\section*{Problem: field per photon in a short Fabry--Perot cavity}

Two lossless mirrors face each other in vacuum. I tune the cavity to the Cs D2 line and have these data:
\begin{itemize}
\item vacuum wavelength $\lambda =$ 852 nm;
\item mode waist $w_0 =$ 20 $\mu$m, the radius where the field falls to $1/e$ of its axial value;
\item nominal mirror spacing 40 $\mu$m, which I trim to the nearest longitudinal resonance.
\end{itemize}

I want three things:
\begin{enumerate}
\item[(a)] the quantised Hamiltonian and the field operator of the transverse field;
\item[(b)] the rms electric field at an antinode on the axis, for zero photons and for one photon in the mode;
\item[(c)] the mode density of a cube whose edge equals the trimmed spacing, for periodic and for conducting walls, and the number of its modes in one longitudinal mode spacing of the cavity.
\end{enumerate}

\section*{Solution}

\subsection*{(a) From the classical field to photons}

I work in SI units and in Coulomb gauge, $\nabla\cdot\mathbf A=0$. There are no charges between the mirrors, so $\mathbf E=-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. I expand in real transverse modes with $\omega_k>0$, where $k$ labels both the spatial pattern and the polarisation:
\begin{equation}
\mathbf A=\frac{1}{\sqrt{\varepsilon_0}}\sum_k q_k(t)\,\mathbf f_k(\mathbf r),\qquad
\nabla\times\nabla\times\mathbf f_k=\frac{\omega_k^2}{c^2}\mathbf f_k,\qquad
\int\mathbf f_k\cdot\mathbf f_l\,d^3r=\delta_{kl}.
\end{equation}

The electric energy is $\tfrac12\sum_k\dot q_k^2$ by orthonormality. For the magnetic energy I integrate by parts:
\begin{equation}
\int(\nabla\times\mathbf f_k)\cdot(\nabla\times\mathbf f_l)\,d^3r
=\int\mathbf f_k\cdot\nabla\times\nabla\times\mathbf f_l\,d^3r
=\frac{\omega_k^2}{c^2}\,\delta_{kl}.
\end{equation}
The surface term contains $(\mathbf n\times\mathbf f_k)\cdot(\nabla\times\mathbf f_l)$. It vanishes on conducting walls, where $\mathbf n\times\mathbf f_k=0$, and it cancels between opposite faces of a periodic box. With $p_k=\dot q_k$ and $\varepsilon_0\mu_0c^2=1$ the energy becomes a sum of oscillators,
\begin{equation}
H=\frac12\sum_k\left(p_k^2+\omega_k^2q_k^2\right).
\end{equation}

Now I impose $[q_k,p_l]=i\hbar\,\delta_{kl}$ and define $a_k=(\omega_kq_k+ip_k)/\sqrt{2\hbar\omega_k}$, so that $[a_k,a_l^\dagger]=\delta_{kl}$. Inverting the definition gives $p_k=-i\sqrt{\hbar\omega_k/2}\,(a_k-a_k^\dagger)$. Since $\mathbf E=-\sum_kp_k\mathbf f_k/\sqrt{\varepsilon_0}$,
\begin{equation}
H=\sum_k\hbar\omega_k\left(a_k^\dagger a_k+\tfrac12\right),\qquad
\mathbf E=i\sum_k\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0}}\;\mathbf f_k\,(a_k-a_k^\dagger).
\end{equation}

In a number state $\langle -(a-a^\dagger)^2\rangle=2n+1$. One mode with $n$ photons therefore contributes
\begin{equation}
\langle E^2(\mathbf r)\rangle_n=(2n+1)\,\frac{\hbar\omega}{2\varepsilon_0}\,|\mathbf f(\mathbf r)|^2 .
\end{equation}

The volume enters through $|\mathbf f|^2$. In a periodic box I combine each cosine and sine pair into travelling waves $\mathbf e\,e^{\pm i\mathbf k\cdot\mathbf r}/\sqrt V$, with $\mathbf e$ a unit polarisation vector. This is a unitary change of the $a_k$, and it gives $|\mathbf f|^2=1/V$ everywhere. For a standing wave I write $\mathbf f=\mathbf u/\sqrt{V_m}$ with $|\mathbf u|=1$ at the highest antinode. The vacuum rms field there is
\begin{equation}
E_0=\sqrt{\frac{\hbar\omega}{2\varepsilon_0V_m}},\qquad V_m=\int|\mathbf u|^2\,d^3r .
\end{equation}
The periodic box has the same form with $V_m=V$.

\subsection*{(b) Numbers for the cavity}

My mode model is paraxial, with a constant waist and plane wavefronts between the mirrors:
\begin{equation}
\mathbf u=\hat{\mathbf x}\,e^{-r^2/w_0^2}\sin kz,\qquad k=\frac{2\pi}{\lambda},\qquad kL=q\pi .
\end{equation}
The field has nodes at both mirrors. I check how well $\mathbf u$ meets the two mode conditions. Relative to $k$ times the rms of $\mathbf u$, its rms divergence is $1/(kw_0)=$ 0.00678. Relative to $k^2$ times the rms of $\mathbf u$, the rms of $\nabla^2\mathbf u+k^2\mathbf u$ is $2\sqrt2/(kw_0)^2=$ 1.30 × 10⁻⁴. The model rests on two premises: $kw_0\gg1$, and a spacing much shorter than the Rayleigh range, $L\ll kw_0^2/2$. Here $2L/(kw_0^2)=$ 0.0271.

The integer nearest to twice the nominal spacing over $\lambda$ is $q=$ 94. The trimmed spacing is
\begin{equation}
L=\frac{q\lambda}{2}=40.044\ \mu\mathrm m .
\end{equation}

The transverse integral of $e^{-2r^2/w_0^2}$ is $\pi w_0^2/2$, and $\sin^2kz$ integrates to $L/2$. Hence
\begin{equation}
V_m=\frac{\pi w_0^2L}{4}=1.26 \times 10^{4}\ \mu\mathrm m^3 .
\end{equation}
The cylinder $\pi w_0^2L$ is four times as large, and inserting it for $V_m$ would halve the field.

The angular frequency is $\omega=2\pi c/\lambda=$ 2.21 × 10¹⁵ rad/s, and the photon energy is $\hbar\omega=$ 2.33 × 10⁻¹⁹ J, or 1.46 eV. With $\varepsilon_0=$ 8.85 × 10⁻¹² C/(V m) and $V_m=$ 1.26 × 10⁻¹⁴ m$^3$, the ratio under the root has the unit J V/(C m$^2$) $=$ V$^2$/m$^2$, and
\begin{equation}
E_0=\sqrt{\frac{\hbar\omega}{2\varepsilon_0V_m}}=10.2\ \mathrm{V/cm}.
\end{equation}
For one photon the factor $2n+1=3$ gives an rms field of $\sqrt3\,E_0=$ 17.7 V/cm at the same antinode.

The one-photon field exceeds the vacuum field by the same factor $\sqrt3$ at every waist, as the plot of both antinode rms fields against $w_0$ shows, with the wavelength fixed at 852 nm and the spacing at 40.044 $\mu$m. Both fields fall as $1/w_0$, so a tighter waist raises the field with and without the photon.

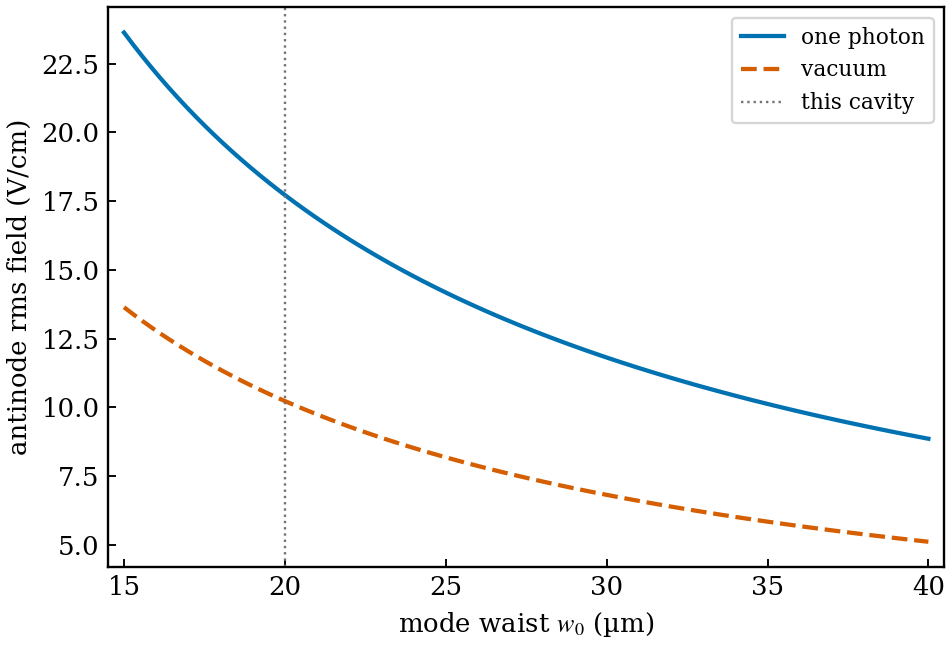

As a check I integrate the electric vacuum energy over the mode:
\begin{equation}
\frac{\varepsilon_0}{2}E_0^2\int|\mathbf u|^2\,d^3r=\frac{\hbar\omega}{4}.
\end{equation}
This is half of the zero-point energy $\hbar\omega/2$. The magnetic field holds the other half.

\subsection*{(c) Mode density of the reference cube}

For periodic walls $k_i=2\pi n_i/L$ with integers $n_i$ of either sign, and each nonzero $\mathbf k$ carries two polarisations. For conducting walls $k_i=\pi n_i/L$ with $n_i\ge0$. The condition $\nabla\cdot\mathbf f=0$ leaves two polarisations if all $n_i>0$, one if a single $n_i$ is zero, and none if more are zero. A full sphere with the coarse grid and an octant with the fine grid give the same leading count of modes below $\omega=ck$:
\begin{equation}
N(\omega)=2\,\frac{V}{(2\pi)^3}\,\frac{4\pi k^3}{3}
=2\,\frac{V}{\pi^3}\,\frac18\,\frac{4\pi k^3}{3}
=\frac{V\omega^3}{3\pi^2c^3}.
\end{equation}
Its derivative is the smoothed mode density,
\begin{equation}
\rho(\omega)=\frac{dN}{d\omega}=\frac{V\omega^2}{\pi^2c^3}.
\end{equation}

Replacing grid points by a volume requires $kL_i\gg1$ for each edge $L_i$ of the box. I test the step by direct counting in a cube with $kL/\pi=$ 30.5. The number of modes divided by the leading formula is 1.000 for conducting walls and 0.996 for periodic walls.

For $V=L^3$ at the cavity frequency I get $\rho=$ 1.18 × 10⁻⁹ s, in modes per rad/s. The longitudinal mode spacing of the cavity is $\Delta\omega=\pi c/L=$ 2.35 × 10¹³ rad/s. Inserting $\omega=q\pi c/L$ gives
\begin{equation}
\rho\,\Delta\omega=\pi q^2=2.78 \times 10^{4}.
\end{equation}

In the cavity model, one transverse profile supplies two modes per $\Delta\omega$, one for each polarisation. The density $\rho$ counts all directions of $\mathbf k$ in the closed cube, whereas $E_0$ belongs to a single mode. I therefore use $V_m$ for the field and $V=L^3$ for the count.

\textbf{Results.} The antinode rms field is 10.2 V/cm in the vacuum and 17.7 V/cm with one photon. The reference cube has 2.78 × 10⁴ modes per longitudinal spacing for either type of wall, to leading order in $1/(kL)$.